# Quasi-harmonic phase boundary between two polymorphs

At which pressure and temperature does crystal A turn into crystal B of the same composition? Each "Predict" below is a place to stop and commit to an answer before reading on.

## Premises and conventions

- All extensive quantities are per atom, and $\Delta X = X_B - X_A$.
- The pressure $P$ is hydrostatic, and A and B are the only phases compared.
- Each phase $X$ has a static lattice energy $U_X(V)$ and independent harmonic modes whose frequencies $\omega>0$ depend on the volume $V$ alone. This is the quasi-harmonic premise.
- Electronic and configurational entropies are left out.
- $\langle\cdot\rangle_X$ is the average over all branches and wavevectors of a large crystal. There are 3 modes per atom, so a sum over modes is $3\langle\cdot\rangle_X$.
- $\Delta V\neq0$ on the boundary.

## Step 1: the free energy

One mode has levels $(n+\tfrac12)\hbar\omega$. With $x=\hbar\omega/k_BT$, the geometric series gives

$$Z=\sum_{n=0}^{\infty}e^{-(n+1/2)x}=\frac{e^{-x/2}}{1-e^{-x}}=\frac{1}{2\sinh(x/2)} .$$

Adding $-k_BT\ln Z$ over the modes to the static energy gives

$$F_X(V,T)=U_X(V)+3k_BT\,\big\langle\ln[2\sinh(x/2)]\big\rangle_X .$$

At given $P$ and $T$ the phase takes the volume that minimises $F_X+PV$:

$$G_X(P,T)=\min_V\,[F_X(V,T)+PV],\qquad P=-\left(\frac{\partial F_X}{\partial V}\right)_T .$$

The boundary $P_c(T)$ is the curve on which $\Delta G=0$.

## Step 2: the slope

**Predict.** Heating changes both volumes, and the frequencies with them. Does the slope of the boundary need a separate term for thermal expansion?

It does not. The differential of $G_X$ is

$$dG_X=\left[\left(\frac{\partial F_X}{\partial V}\right)_T+P\right]dV+\left(\frac{\partial F_X}{\partial T}\right)_V dT+V\,dP .$$

The bracket vanishes at the minimum. With $S_X=-(\partial F_X/\partial T)_V$ this leaves $dG_X=-S_X\,dT+V_X\,dP$. Along the boundary $\Delta G$ stays zero, so $-\Delta S\,dT+\Delta V\,dP=0$ and

$$\boxed{\frac{dP_c}{dT}=\frac{\Delta S}{\Delta V}}$$

Expansion enters through the volumes at which $\Delta S$ and $\Delta V$ are evaluated.

## Step 3: the classical limit

**Predict.** At high temperature, which average of the frequencies decides the entropy difference: arithmetic, quadratic or geometric?

For small $x$,

$$\ln[2\sinh(x/2)]=\ln x+\frac{x^2}{24}+O(x^4).$$

The leading term contains $\langle\ln\omega\rangle$, so the geometric mean decides. Define $\omega_{\log,X}=\exp\langle\ln\omega\rangle_X$, where a common frequency unit is understood inside the logarithm. To leading order,

$$F_X=U_X+3k_BT\ln\frac{\hbar\omega_{\log,X}}{k_BT},\qquad S_X=3k_B\left[1+\ln\frac{k_BT}{\hbar\omega_{\log,X}}\right].$$

Everything common to both phases cancels in the difference:

$$\boxed{\Delta S=3k_B\ln\frac{\omega_{\log,A}}{\omega_{\log,B}}}$$

The phase with the lower geometric-mean frequency has the higher entropy.

## Step 4: the transition temperature

**Predict.** Should the zero-point energy be added to $\Delta U$ in this limit?

It should not. Write the mode function as $x/2+\ln(1-e^{-x})$. The first term is the zero-point part, and the second expands as $\ln x-x/2+x^2/24+\dots$. The terms linear in $x$ cancel. Hence

$$\Delta G=\Delta U+P\,\Delta V-T\,\Delta S ,$$

and setting this to zero gives, for $\Delta S\neq0$ and a positive result,

$$\boxed{T_c=\frac{\Delta U+P\,\Delta V}{\Delta S}}$$

Here $\Delta U$, $\Delta V$ and $\Delta S$ belong to the coexisting volumes $V_A(P,T_c)$ and $V_B(P,T_c)$, so the equation is in general solved self-consistently. If both volumes are held fixed, it is explicit and the classical boundary is a straight line.

The first quantum correction follows from the $x^2/24$ term. At fixed volumes it adds

$$\delta=\frac{\hbar^2\,\Delta\langle\omega^2\rangle}{8k_BT}$$

to $\Delta G$, and so moves the boundary pressure by $-\delta/\Delta V$.

## Step 5: the low-temperature slope

**Predict.** As $T\to0$, with which power of $T$ does the slope vanish?

Suppose that both crystals have acoustic branches with nonzero sound velocity in every direction, and that all other modes have a gap. Acoustic modes below a small frequency $\omega$ fill a region of wavevector space whose volume grows as $\omega^3$. Write their number per atom as $3(\omega/\omega_D)^3$, which defines $\omega_D$ and $\Theta=\hbar\omega_D/k_B$. The density of modes is then $9\omega^2/\omega_D^3$, and the leading thermal free energy is

$$F_{\rm th}=9k_BT\left(\frac{T}{\Theta}\right)^3\int_0^\infty x^2\ln(1-e^{-x})\,dx .$$

Integration by parts turns the integral into

$$-\frac13\int_0^\infty\frac{x^3}{e^x-1}\,dx=-\frac13\cdot\frac{\pi^4}{15}=-\frac{\pi^4}{45}.$$

Therefore $F_{\rm th}=-\tfrac{\pi^4}{5}k_BT^4/\Theta^3$. Differentiating at fixed volume gives $S=\tfrac{4\pi^4}{5}k_B(T/\Theta)^3$, and

$$\boxed{\frac{dP_c}{dT}\to\frac{4\pi^4k_B}{5\,\Delta V}\left(\frac1{\Theta_B^3}-\frac1{\Theta_A^3}\right)T^3}$$

For $\Theta_A\neq\Theta_B$ and nonzero $\Delta V$ at $T=0$, the slope vanishes as $T^3$.

## Step 6: the zero-point shift

**Predict.** B is denser and has the larger zero-point energy. Does that energy raise or lower the transition pressure at $T=0$?

Let $E_{zp}=\tfrac32\hbar\langle\omega\rangle$ and switch it on with a factor $\lambda$ from 0 to 1:

$$G_X=\min_V[U_X+\lambda E_{zp,X}+PV].$$

As in Step 2, the volume response drops out of the first derivative. Keeping $\Delta G=0$ while $\lambda$ changes requires

$$\Delta E_{zp}+\Delta V\frac{dP_c}{d\lambda}=0 .$$

To first order in the zero-point energy the shift is therefore

$$\boxed{\delta P_c=-\frac{\Delta E_{zp}}{\Delta V}}$$

At fixed volumes the derivative does not depend on $\lambda$, and the formula gives the whole shift. With $\Delta V<0$ and $\Delta E_{zp}>0$, the pressure rises.

## Illustration: a quartz-to-coesite model

Let A stand for quartz and B for coesite, both with fixed volumes. For quartz the compiled lattice constants are $a=$ 4.9137 Å and $c=$ 5.4047 Å at 298 K (Sutter 2016). The hexagonal cell is assumed to hold three SiO₂ units, that is 9 atoms, so

$$V_A=\frac{\sqrt3}{2}\,\frac{a^2c}{9},$$

which is 12.56 Å³ per atom.

The remaining parameters are assumed, and the results are those of the model:

- B is 9 percent smaller in volume than A, so $\Delta V=$ −1.13 Å³.
- $\Delta U=$ 12 meV.
- Both phases have a Debye spectrum: the density $9\omega^2/\omega_D^3$ holds up to $\omega_D$ and is zero above. The Debye temperatures are $\Theta_A=$ 1000 K and $\Theta_B=$ 1030 K.

With $u=\omega/\omega_D$, averages carry the weight $3u^2$ on $0<u<1$. This gives $\langle\ln u\rangle=-\tfrac13$, $\langle u\rangle=\tfrac34$ and $\langle u^2\rangle=\tfrac35$. Hence

$$\frac{\omega_{\log,A}}{\omega_{\log,B}}=\frac{\Theta_A}{\Theta_B},\qquad \Delta E_{zp}=\frac98k_B(\Theta_B-\Theta_A),\qquad \delta=\frac{3k_B(\Theta_B^2-\Theta_A^2)}{40\,T}.$$

**Predict.** B is denser and stiffer. What is the sign of the classical slope?

Both $\Delta S$ and $\Delta V$ are negative, so the slope is positive.

**At zero temperature.** The static pressure $-\Delta U/\Delta V$ is 1.70 GPa. The zero-point shift is 0.412 GPa, which brings $P_c(0)$ to 2.11 GPa.

**At 20 K.** The $T^3$ law gives a slope of 646 Pa/K.

**In the classical limit.** The entropy difference is $\Delta S=$ −0.0887 $k_B$ and the slope is 1.08 MPa/K. The slope at 20 K is less than a thousandth of this. At $P=$ 3 GPa the transition temperature is

$$T_c=\frac{\Delta U+P\,\Delta V}{\Delta S},$$

which equals 1199 K. Since $\partial\Delta G/\partial T=-\Delta S>0$, B is stable below this temperature and A above it.

**Quantum check.** At the same temperature, the free energy of Step 1 with the full Debye spectra puts the boundary at 3.046 GPa instead of 3 GPa. The correction $-\delta/\Delta V$ predicts a rise of 0.0465 GPa, which agrees with that difference to within 2 percent of the rise.

Temperature is varied in the figure, which shows the boundary pressure from the full Debye spectra and from the classical limit, with both volumes, $\Delta U=$ 12 meV, $\Theta_A=$ 1000 K and $\Theta_B=$ 1030 K held fixed. The full boundary leaves $P_c(0)$ with a vanishing slope and approaches the classical straight line from above on heating.

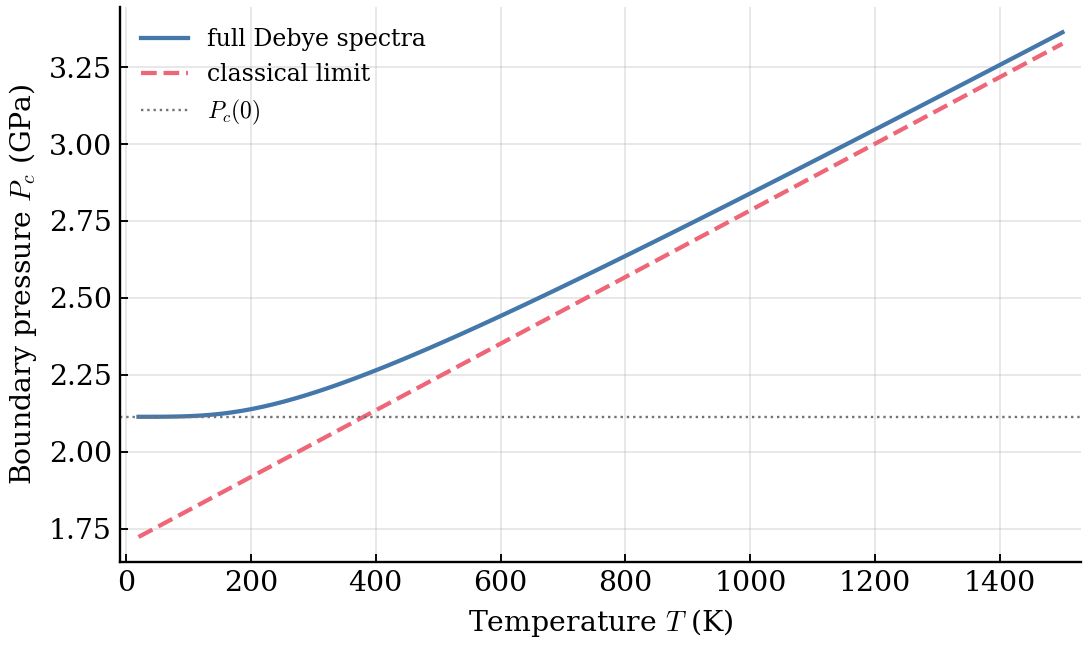

